An electron meets a flat barrier 2.0 nm thick, higher than its energy. Inside, its wavefunction $\psi$ is the sum of a decaying part, proportional to $e^{-\kappa x}$, and a growing part, proportional to $e^{\kappa x}$. To read the drawing, treat each part as an arrow in the complex plane: length is magnitude, direction is phase. The overall phase is chosen so that the green arrow lies flat.

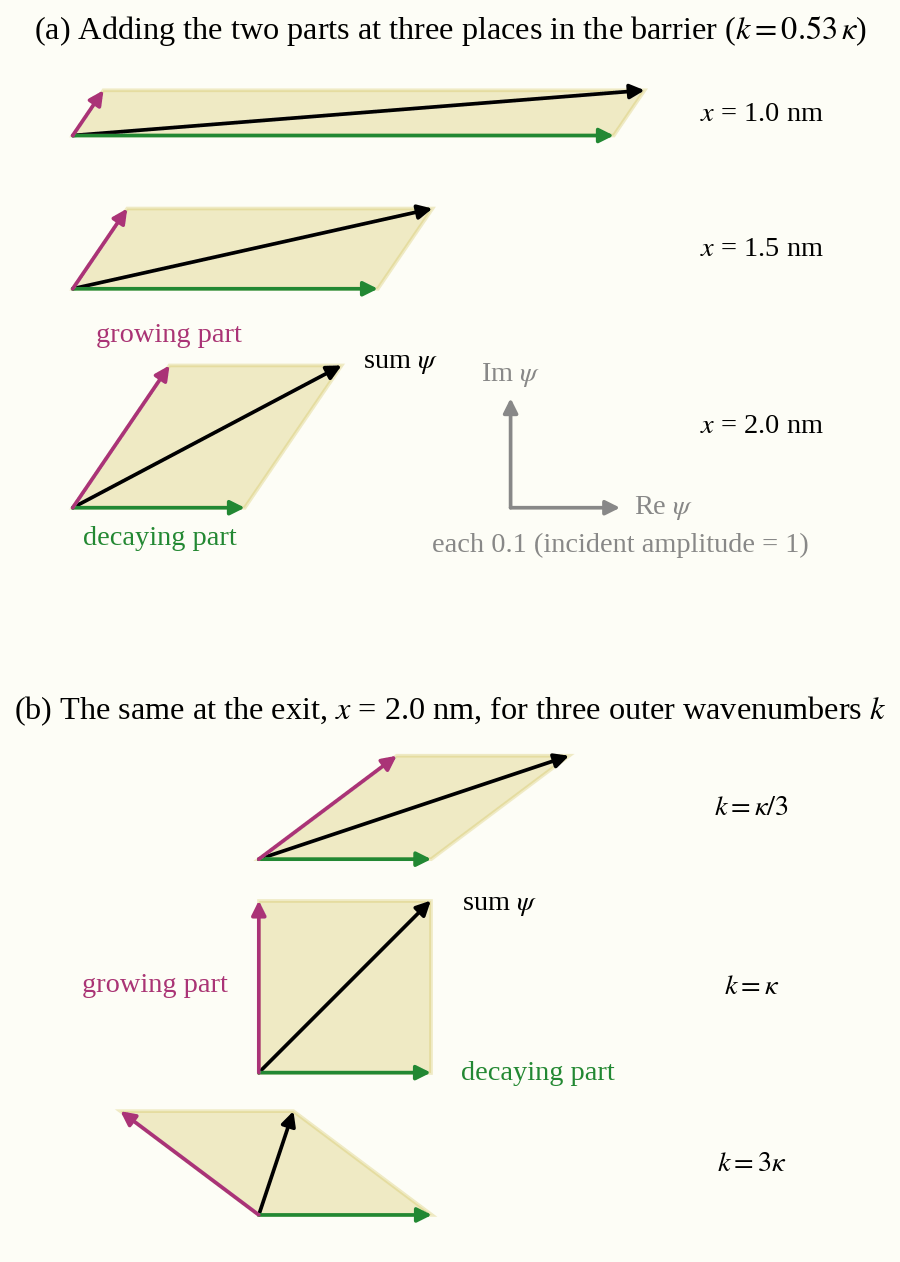

**Step 1: measure an area.** For this coherent, lossless one-dimensional model, the particle flux is

$$j=\frac{2\hbar\kappa}{m}\times(\text{shaded area}),$$

where $m$ is the electron's effective mass in the barrier. Neither arrow carries flux alone; an area needs two sides that are not parallel.

Use the grey scale arrows in (a). At the top, base times height is about $0.50\times0.04=0.020$. At the bottom it is about $0.16\times0.13=0.021$, the same within reading error. Check the middle one yourself.

**Step 2: change the position $x$.** Going down panel (a), green shrinks by the same factor by which purple grows, while the angle between them stays fixed. The shape changes and the area cannot: a steady flux is the same everywhere in the barrier.

**Step 3: change the outer wavenumber $k$.** This is the wavenumber of the outgoing wave beyond the barrier. Matching to that wave makes the two parts equally long at the exit and sets their angle to $2\arctan(k/\kappa)$. In (b) the side lengths hardly differ between drawings, so height ranks the fluxes. Find the tallest shape: moving $k$ away from its value, either way, lowers the flux.

**Step 4: read the diagonal.** The squared length of the black arrow is the electron density. Compare the first and last drawings in (b). Their areas nearly match, but the last diagonal is about one third as long, so the density is about one ninth. Flux divided by density gives the local flow speed, which must therefore be about nine times higher, just like $k$.